# Size of a plane-wave basis across the Brillouin zone: fcc aluminium on a 4×4×4 mesh

## Problem

A Bloch state of wave vector $\mathbf k$ is expanded in the plane waves $e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}$ whose kinetic energy does not exceed a cutoff $E_c=\hbar^2K_c^2/2m_e$. The order of the one-electron secular equation is the number of these waves,

$$N(\mathbf k;K_c)=\sum_{\mathbf G}\chi(\mathbf k+\mathbf G),\qquad \chi(\mathbf q)=\begin{cases}1,&|\mathbf q|\le K_c,\\ 0,&|\mathbf q|>K_c.\end{cases}$$

Aluminium is modelled by an fcc lattice with an assumed lattice constant $a$ = 4.0 Å; all numerical results belong to this model. The cutoff is $E_c$ = 100 eV, and $\hbar^2/2m_e$ = 3.809982 eV Å². The primitive vectors of the direct and reciprocal lattices, with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, are

$$\mathbf a_1=\tfrac a2(0,1,1),\quad \mathbf a_2=\tfrac a2(1,0,1),\quad \mathbf a_3=\tfrac a2(1,1,0),$$

$$\mathbf b_1=\tfrac{2\pi}a(-1,1,1),\quad \mathbf b_2=\tfrac{2\pi}a(1,-1,1),\quad \mathbf b_3=\tfrac{2\pi}a(1,1,-1).$$

The primitive cell has volume $\Omega$, and the Brillouin zone has volume $\Omega_B=(2\pi)^3/\Omega$. Angle brackets denote the uniform average over the zone. A regular $n\times n\times n$ mesh with offset $\mathbf k_0$ consists of the equally weighted points

$$\mathbf k_{\mathbf m}=\mathbf k_0+\frac{m_1\mathbf b_1+m_2\mathbf b_2+m_3\mathbf b_3}{n},\qquad m_i=0,\dots,n-1 .$$

1. Find $K_c$ and the smooth count $N_0$, defined as the volume of the cutoff sphere divided by $\Omega_B$.
2. Express $N(\mathbf k)$ as a sum over direct lattice vectors $\mathbf R$, and state in what sense the sum converges.
3. Find $\langle N\rangle$ and the rms fluctuation $\sigma=\langle(N-\langle N\rangle)^2\rangle^{1/2}$.
4. Show that $\sigma$ grows in proportion to $K_c$, in the sense of an upper and a lower bound. Find the cutoff-averaged amplitude of the fluctuation, and the cutoff at which this amplitude is 1 % of $N_0$.
5. Show which $\mathbf R$ survive the average over a regular mesh. Evaluate the average of $N$ on the 4×4×4 mesh for $\mathbf k_0=0$ and for $\mathbf k_0=(\mathbf b_1+\mathbf b_2+\mathbf b_3)/8$. For $\mathbf k_0=0$, also find $N$ at every mesh point and its rms deviation from $N_0$.

## Solution

### 1. Scales and the smooth count

The cell volume is $\Omega=a^3/4$ = 16 Å³, so that $\Omega_B$ = 15.50 Å⁻³. The nearest-neighbour distance is $d=a/\sqrt2$ = 2.828 Å. The cutoff radius is

$K_c=\sqrt{E_c/(\hbar^2/2m_e)}$ = 5.123 Å⁻¹,

and the cutoff sphere has the volume $4\pi K_c^3/3$ = 563.3 Å⁻³.

We measure reciprocal lengths in units of $2\pi/a$ = 1.571 Å⁻¹. The corresponding energy is $E_0=(\hbar^2/2m_e)(2\pi/a)^2$ = 9.4008 eV, and the dimensionless cutoff radius is

$\kappa=K_ca/2\pi=\sqrt{E_c/E_0}$ = 3.261510.

The smooth count is

$$N_0=\frac{4\pi K_c^3/3}{\Omega_B}=\frac{\Omega K_c^3}{6\pi^2}=\frac{\pi}{3}\kappa^3 . \tag{1}$$

The units Å³ and Å⁻³ cancel, and **$N_0$ = 36.332**.

The two lattices are labelled as follows.

- Reciprocal vectors are $\mathbf G=(2\pi/a)\,\mathbf g$, where the three integer components of $\mathbf g$ are all even or all odd.
- Direct vectors are $\mathbf R=(a/2)(h_1,h_2,h_3)$, where the integers $h_i$ have an even sum. The shell index $s=R^2/d^2=(h_1^2+h_2^2+h_3^2)/2$ is then an integer.

### 2. The lattice sum

For an integrable function $f$, the sum $P(\mathbf k)=\sum_{\mathbf G}f(\mathbf k+\mathbf G)$ has the periodicity of the reciprocal lattice. Its Fourier series therefore runs over the direct lattice:

$$P(\mathbf k)=\sum_{\mathbf R}c_{\mathbf R}\,e^{i\mathbf k\cdot\mathbf R},\qquad c_{\mathbf R}=\frac1{\Omega_B}\int_{\rm BZ}P(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf R}\,d^3k .$$

In the term belonging to $\mathbf G$, substitute $\mathbf q=\mathbf k+\mathbf G$. The exponential keeps its form because $e^{i\mathbf G\cdot\mathbf R}=1$, and the translated zones fill all of reciprocal space without overlap. This gives the Poisson summation formula,

$$\sum_{\mathbf G}f(\mathbf k+\mathbf G)=\frac1{\Omega_B}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\int f(\mathbf q)\,e^{-i\mathbf q\cdot\mathbf R}\,d^3q . \tag{2}$$

Now take $f=\chi$. The angular average of $e^{-i\mathbf q\cdot\mathbf R}$ is $\sin(qR)/qR$, so with $x=K_cR$,

$$\int\chi(\mathbf q)\,e^{-i\mathbf q\cdot\mathbf R}\,d^3q=\frac{4\pi}{R}\int_0^{K_c}q\sin(qR)\,dq=\frac{4\pi}{R^3}(\sin x-x\cos x)=\frac{4\pi K_c^3}{3}F(x).$$

Here

$$F(x)=\frac{3j_1(x)}{x},\qquad j_1(x)=\frac{\sin x}{x^2}-\frac{\cos x}{x},\qquad F(0)=1 .$$

Hence $c_{\mathbf R}=N_0F(K_cR)$. The coefficients of $\mathbf R$ and $-\mathbf R$ are equal, so the sine terms cancel in pairs:

$$\boxed{N(\mathbf k;K_c)=\frac{\Omega K_c^3}{6\pi^2}\sum_{\mathbf R}\cos(\mathbf k\cdot\mathbf R)\,\frac{3j_1(K_cR)}{K_cR}} \tag{3}$$

The derivation uses a three-dimensional Bravais lattice and a sharp spherical cutoff. The crystal potential does not enter it.

**Convergence.** $N(\mathbf k)$ is a bounded, integer-valued function. It is square integrable over the zone, so (3) converges in the mean square.

To obtain values at single points, convolve $N$ with the normalised Gaussian $(2\pi\eta^2)^{-3/2}e^{-k^2/2\eta^2}$. This multiplies each coefficient by $e^{-\eta^2R^2/2}$. Since $F$ is the average of a phase factor over the sphere's interior, $|F|\le1$, and the damped series converges absolutely. If no vector $\mathbf k+\mathbf G$ lies on the cutoff surface, $N$ is constant in a neighbourhood of $\mathbf k$, and the convolution tends to that constant as $\eta\to0$. At such points

$$N(\mathbf k;K_c)=\lim_{\eta\to0}\,N_0\sum_{\mathbf R}\cos(\mathbf k\cdot\mathbf R)\,F(K_cR)\,e^{-\eta^2R^2/2}. \tag{4}$$

Every use of (3) at an individual $\mathbf k$ below is meant in this sense.

### 3. Zone average and rms fluctuation

**Average.** The zone average of a periodic function is its Fourier coefficient at $\mathbf R=0$. Since $F(0)=1$,

$$\boxed{\langle N\rangle=N_0} \tag{5}$$

for every cutoff. For the given data $\langle N\rangle$ = 36.332.

**Variance as a lattice sum.** Parseval's theorem, applied to $N-N_0$, gives

$$\sigma^2=\sum_{\mathbf R\ne0}c_{\mathbf R}^2=N_0^2\sum_{\mathbf R\neq0}F(K_cR)^2 . \tag{6}$$

For $\mathbf R\ne0$ the coefficient is

$$c_{\mathbf R}=\frac{\Omega K_c}{2\pi^2R^2}\left(\frac{\sin x}{x}-\cos x\right).$$

Its prefactor has the units Å³·Å⁻¹/Å², so it is a pure number. On the fcc lattice, with $\Omega=a^3/4$ and $R^2=sa^2/2$, it becomes

$$c_s=\frac{\kappa}{2\pi s}\left(\frac{\sin x_s}{x_s}-\cos x_s\right),\qquad x_s=\pi\kappa\sqrt{2s}. \tag{7}$$

The first eight shells, with $z_s$ vectors each, contribute as follows.

| $s$ | $(h_1,h_2,h_3)$ | $z_s$ | $x_s$ | $c_s$ | $z_sc_s^2$ |
|---|---|---|---|---|---|
| 1 | (1,1,0) | 12 | 14.491 | 0.2132 | 0.5456 |
| 2 | (2,0,0) | 6 | 20.493 | 0.0314 | 0.0059 |
| 3 | (2,1,1) | 24 | 25.098 | -0.1732 | 0.7197 |
| 4 | (2,2,0) | 12 | 28.981 | 0.0958 | 0.1101 |
| 5 | (3,1,0) | 24 | 32.402 | -0.0547 | 0.0717 |
| 6 | (2,2,2) | 8 | 35.494 | 0.0493 | 0.0194 |
| 7 | (3,2,1) | 48 | 38.338 | -0.0584 | 0.1635 |
| 8 | (4,0,0) | 6 | 40.985 | 0.0640 | 0.0246 |

The last column adds up to 1.660. No term of (6) is negative, so this is a lower bound on $\sigma^2$. The remainder is bounded in part 4.

**Variance as a finite sum.** The whole of (6) can be evaluated by returning to reciprocal space. Write $N^2$ as a double sum over reciprocal vectors, keep their difference $\mathbf G$ as one summation variable, and use the other to unfold the zone integral as in part 2:

$$\langle N^2\rangle=\frac1{\Omega_B}\sum_{\mathbf G}\int\chi(\mathbf q)\,\chi(\mathbf q+\mathbf G)\,d^3q .$$

The integral is the volume common to two spheres of radius $K_c$ whose centres are a distance $G$ apart. It vanishes for $G\ge2K_c$. For smaller $G$ it consists of two equal caps,

$$2\int_{G/2}^{K_c}\pi(K_c^2-z^2)\,dz=\frac{4\pi K_c^3}{3}\left(1-\frac{3G}{4K_c}+\frac{G^3}{16K_c^3}\right).$$

Let $M_0$ be the number of vectors with $g<2\kappa$, including $\mathbf g=0$, and let $M_1$ and $M_3$ be the sums of $g$ and $g^3$ over them. Then

$$\sigma^2=N_0\left(M_0-\frac{3M_1}{4\kappa}+\frac{M_3}{16\kappa^3}\right)-N_0^2 . \tag{8}$$

Here $4\kappa^2$ = 42.55, which admits the following shells.

| $g^2$ | 0 | 3 | 4 | 8 | 11 | 12 | 16 | 19 | 20 | 24 | 27 | 32 | 35 | 36 | 40 |
|---|---|---|---|---|---|---|---|---|---|---|---|---|---|---|---|
| vectors | 1 | 8 | 6 | 12 | 24 | 8 | 6 | 24 | 24 | 24 | 32 | 12 | 48 | 30 | 24 |

They give $M_0$ = 283, $M_1$ = 1370.5500 and $M_3$ = 38061.631. Therefore

$\sigma^2$ = 1322.535 − 1319.986 = 2.549.

The rms fluctuation is **$\sigma$ = 1.60** plane waves, or 4.4 % of $N_0$.

### 4. Growth of the fluctuation with the cutoff

**Bounds.** Define the two dimensionless sums

$$A=\sum_{\mathbf R\ne0}\frac1{s^2}=\sum_{\mathbf R\ne0}\frac{d^4}{R^4},\qquad \Phi(\kappa)=\sum_{\mathbf R\ne0}\frac{\cos^2x_s}{s^2}.$$

Both converge, because $R^{-4}$ falls faster than $R^{-3}$. Split (7) into a part proportional to $\kappa$ and a part whose amplitude is independent of $\kappa$:

$$c_s=-\frac{\kappa\cos x_s}{2\pi s}+\frac{\sin x_s}{2\sqrt2\,\pi^2s^{3/2}} .$$

By (6), $\sigma$ is the Euclidean norm of the sequence of coefficients with $\mathbf R\ne0$. The first part has the norm $\kappa\sqrt\Phi/2\pi$. Since $\sin^2x_s\le1$ and $s^{-3}\le s^{-2}$, the norm of the second part is at most $\delta=\sqrt A/(2\sqrt2\,\pi^2)$. The triangle inequality gives

$$\left|\sigma-\frac{\kappa}{2\pi}\sqrt{\Phi(\kappa)}\right|\le\delta . \tag{9}$$

Because $\cos^2x_s\le1$, we have $\Phi\le A$. For a lower bound keep the shells $s=1$ and $s=4$, which have 12 vectors each and satisfy $x_4=2x_1$. With $u=\cos^2x_1\ge0$,

$$\Phi\ge12\left[u+\frac{(2u-1)^2}{16}\right]=12\left[\frac1{16}+\frac{3u}{4}+\frac{u^2}{4}\right]\ge\frac34 .$$

Thus, at every cutoff,

$$\boxed{\frac{\sqrt3}{4\pi}\,\kappa-\delta\;\le\;\sigma\;\le\;\frac{\sqrt A}{2\pi}\,\kappa+\delta} \tag{10}$$

Both bounds are linear in $\kappa=K_ca/2\pi$ with positive slopes. In this sense $\sigma$ scales as $K_c$ at large cutoff. Since $N_0\propto K_c^3$, the relative fluctuation $\sigma/N_0$ scales as $K_c^{-2}$, that is, as $1/E_c$.

**The constant $A$.** We use an Ewald split. Write $s^{-2}=\int_0^\infty t\,e^{-st}\,dt$ and divide the integral at $t=1$. The part with $t>1$ equals $(1+s)e^{-s}/s^2$. For $t<1$, apply (2) at $\mathbf k=0$ to $f(\mathbf q)=e^{-q^2d^2/4t}$. With $\Omega=d^3/\sqrt2$ and $G^2d^2=2\pi^2g^2$, this gives

$$\sum_{\mathbf R}e^{-st}=\sqrt2\left(\frac\pi t\right)^{3/2}\sum_{\mathbf g}e^{-\pi^2g^2/2t}.$$

The term $\mathbf R=0$ has to be removed, which subtracts $\int_0^1t\,dt=1/2$. Hence

$$A=\sum_{\mathbf R\ne0}\frac{(1+s)e^{-s}}{s^2}-\frac12+\sqrt2\,\pi^{3/2}\left[2+\sum_{\mathbf g\ne0}\int_0^1\frac{e^{-\pi^2g^2/2t}}{\sqrt t}\,dt\right].$$

Numerically, $A$ = 10.089 − 1/2 + 15.750 = 25.338, and $\delta$ = 0.180. At the given cutoff, (10) reads 0.27 ≤ $\sigma$ ≤ 2.79, and the value from part 3 lies in this interval.

**Check of the lattice sum against the finite sum.** The shells with $s\ge9$ contribute $A'=A-\sum_{s=1}^{8}z_s/s^2$ = 6.166 to $A$. The Cauchy–Schwarz inequality gives $(\sin x/x-\cos x)^2\le1+x^{-2}$. The remainder of (6) after eight shells is therefore at most

$(\kappa/2\pi)^2(1+x_9^{-2})A'$ = 1.662.

The lattice sum thus places $\sigma^2$ between 1.660 and 3.323, in agreement with the value 2.549 from (8).

**Cutoff-averaged amplitude.** The series for $\Phi$ converges uniformly in $\kappa$, so it may be averaged term by term. Over an interval of $\kappa$ whose length tends to infinity, each $\cos^2x_s$ averages to $1/2$, and $\Phi$ averages to $A/2$. By (9), the difference $\sigma^2/\kappa^2-\Phi/4\pi^2$ tends to zero at large $\kappa$. The average of $\sigma^2/\kappa^2$ is therefore $A/8\pi^2$, and we define the cutoff-averaged amplitude as

$$\sigma_{\rm av}=\frac{\kappa}{\pi}\sqrt{\frac A8},\qquad \frac{\sigma_{\rm av}}{N_0}=\frac{3}{\pi^2}\sqrt{\frac A8}\;\frac{E_0}{E_c}. \tag{11}$$

This gives $\sigma_{\rm av}$ = 0.5665 $\kappa$, which is **1.85** plane waves at the given cutoff. The relative amplitude is (5.09 eV)$/E_c$. It equals 1 % at **$E_c$ = 509 eV**.

The cutoff radius $\kappa$ is varied in the figure, which compares the exact $\sigma$ of the fcc lattice, from (8), with the amplitude $\sigma_{\rm av}$ and the two bounds (10). The fluctuation does not grow monotonically: it oscillates about the straight line $\sigma_{\rm av}$ and stays between the bounds. At the given cutoff, $\kappa$ = 3.26, it lies below that line, with $\sigma$ = 1.60 against $\sigma_{\rm av}$ = 1.85.

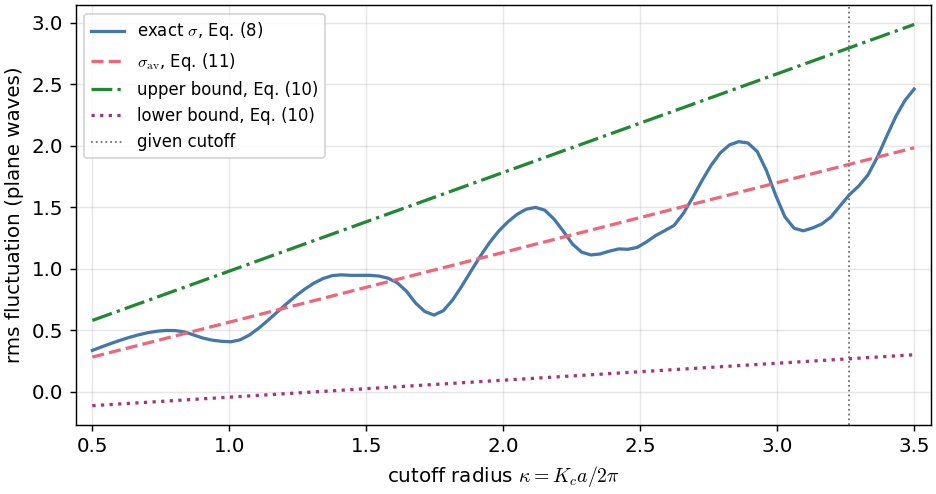

### 5. Average over a regular mesh

**Selection rule.** Write $\mathbf R=l_1\mathbf a_1+l_2\mathbf a_2+l_3\mathbf a_3$. The mesh average of one Fourier component factorises:

$$\frac1{n^3}\sum_{\mathbf m}e^{i\mathbf k_{\mathbf m}\cdot\mathbf R}=e^{i\mathbf k_0\cdot\mathbf R}\prod_{j=1}^3\left[\frac1n\sum_{m_j=0}^{n-1}e^{2\pi i\,m_jl_j/n}\right].$$

Each bracket is a geometric sum. It equals 1 if $n$ divides $l_j$ and vanishes otherwise. The surviving vectors are those of the superlattice spanned by $n\mathbf a_1$, $n\mathbf a_2$ and $n\mathbf a_3$.

Suppose that no $\mathbf k_{\mathbf m}+\mathbf G$ lies on the cutoff surface. The finite mesh average can then be taken inside the limit in (4). Writing the surviving vectors as $n\mathbf R$, we obtain the mesh average

$$\boxed{\bar N=N_0+N_0\sum_{\mathbf R\ne0}\cos(n\mathbf k_0\cdot\mathbf R)\,F(nK_cR)} \tag{12}$$

The difference between the mesh average and the zone average is the sum over the nonzero superlattice vectors.

Now compare (12) with (3) at wave vector $n\mathbf k_0$ and cutoff radius $nK_c$. The two series have the same terms, and their prefactors differ by $n^3$. Hence

$$\bar N=\frac{N(n\mathbf k_0;\,nK_c)}{n^3}. \tag{13}$$

Direct counting confirms this. The vectors $\mathbf k_{\mathbf m}+\mathbf G$ run once through the fine lattice $\mathbf k_0+\mathbf G'/n$, where $\mathbf G'$ is any reciprocal lattice vector. The condition $|\mathbf k_0+\mathbf G'/n|\le K_c$ is the same as $|n\mathbf k_0+\mathbf G'|\le nK_c$.

**The mesh with $\mathbf k_0=0$.** For $n=4$ the shortest surviving vectors have the length $4d$ = 11.31 Å, or $s=16$. All eight shells tabulated in part 3 drop out of the average.

The mesh points are $\mathbf k=(2\pi/a)\,\mathbf p/4$, where the integer components of $\mathbf p$ are all even or all odd. A plane wave belongs to the basis if $|\mathbf p+4\mathbf g|^2\le16\kappa^2$ = 170.20. The left side is an integer and the right side is not, so no wave lies on the cutoff surface and (12) applies.

The first zone is given by $|p_i|\le4$ and $|p_1|+|p_2|+|p_3|\le6$. The count $N$ is unchanged by the 48 cubic operations and by reciprocal lattice translations, so the 64 points fall into eight classes. For an interior point, the weight $w$ is the number of its cubic images. On the zone boundary, images that differ by a reciprocal vector count once, which gives $w=8/2$ for L, $6/2$ for X and $24/4$ for W.

For even $\mathbf g$ the components of $\mathbf p+4\mathbf g$ are $p_i$ plus multiples of 8. For odd $\mathbf g$ they are $p_i+4$ plus multiples of 8. Two cases show the counting.

- At Γ, the bound $g^2\le\kappa^2$ = 10.64 admits the shells $g^2=0,3,4,8$. Thus $N=1+8+6+12$ = 27.
- At L, with $\mathbf p=(2,2,2)$ and even $\mathbf g$, the possible components are $2$, $-6$ and $10$. The admitted triples are the 8 built from $2$ and $-6$, the 3 permutations of $(10,2,2)$ and the 6 permutations of $(10,-6,2)$. Odd $\mathbf g$ give the negatives of these vectors. Thus $N=2(8+3+6)$ = 34.

The same enumeration for all classes gives:

| $\mathbf p$ | $w$ | even $\mathbf g$ | odd $\mathbf g$ | $N$ | $N-N_0$ |
|---|---|---|---|---|---|
| (0,0,0), Γ | 1 | 19 | 8 | 27 | -9.33 |
| (1,1,1) | 8 | 20 | 17 | 37 | 0.67 |
| (2,2,2), L | 4 | 17 | 17 | 34 | -2.33 |
| (2,0,0) | 6 | 23 | 20 | 43 | 6.67 |
| (3,1,1) | 24 | 17 | 16 | 33 | -3.33 |
| (2,2,0) | 12 | 20 | 18 | 38 | 1.67 |
| (4,0,0), X | 3 | 20 | 20 | 40 | 3.67 |
| (4,2,0), W | 6 | 16 | 16 | 32 | -4.33 |

The order of the secular equation ranges from 27 to 43 on this mesh. The weighted total is $\sum wN$ = 2277. As a check of (13), a single count of the reciprocal vectors with $g\le4\kappa$ gives $N(0;4K_c)$ = 2277. Dividing by 64,

**$\bar N$ = 35.578**, with $\bar N-N_0$ = -0.753.

The rms deviation from $N_0$ on the mesh is

$\left[\tfrac1{64}\sum w\,(N-N_0)^2\right]^{1/2}$ = **3.61**,

which is more than twice $\sigma$. The selection rule accounts for the difference between the two quantities. The variance $\sigma^2$ is the Fourier coefficient of $(N-N_0)^2$ at $\mathbf R=0$, whereas the mesh average of $(N-N_0)^2$ also contains its coefficients at all nonzero superlattice vectors.

**The shifted mesh.** For $\mathbf k_0=(\mathbf b_1+\mathbf b_2+\mathbf b_3)/8$, the phase factor in (12) is

$$\cos(4\mathbf k_0\cdot\mathbf R)=(-1)^{l_1+l_2+l_3}.$$

Of the 12 nearest-neighbour vectors, the six $\pm\mathbf a_i$ have the sign $-1$ and the six $\mathbf a_i-\mathbf a_j$ have the sign $+1$. The first superlattice shell therefore cancels. The six vectors of the next shell, such as $(a,0,0)=-\mathbf a_1+\mathbf a_2+\mathbf a_3$, all have the sign $-1$. The first shell that survives thus lies at $4a$ = 16 Å.

The whole sum follows from (13), with $4\mathbf k_0=(2\pi/a)(\tfrac12,\tfrac12,\tfrac12)$. The condition on $\mathbf g$ is $|(1,1,1)+2\mathbf g|^2\le64\kappa^2$ = 680.80, and again the bound is not an integer.

For even $\mathbf g$, each component of $(1,1,1)+2\mathbf g$ runs through $1,-3,5,-7,\dots$, so every positive odd number occurs once as an absolute value. Odd $\mathbf g$ give the negatives of these vectors. The count is therefore twice the number of ordered triples of positive odd integers whose squares add up to at most $64\kappa^2$. There are 1166 such triples, so $N(4\mathbf k_0;4K_c)$ = 2332. Dividing by 64,

**$\bar N$ = 36.438**, with $\bar N-N_0$ = 0.106.

At this cutoff the shifted mesh reproduces the zone average more closely than the Γ-centred mesh.

**Dependence on the offset.** If $\mathbf k_0$ is distributed uniformly over a reciprocal cell, so is $n\mathbf k_0$ after reduction to that cell. Equations (13) and (5) then show that $\bar N$ has the mean $N_0$ and the rms deviation $\sigma(nK_c)/n^3$. By (11), the cutoff-averaged amplitude of this deviation is

$$\frac{\sigma_{\rm av}(nK_c)}{n^3}=\frac{\sigma_{\rm av}(K_c)}{n^2}.$$

For the 4×4×4 mesh at the given cutoff it is 0.115 plane waves, one sixteenth of the amplitude at a single $\mathbf k$ point.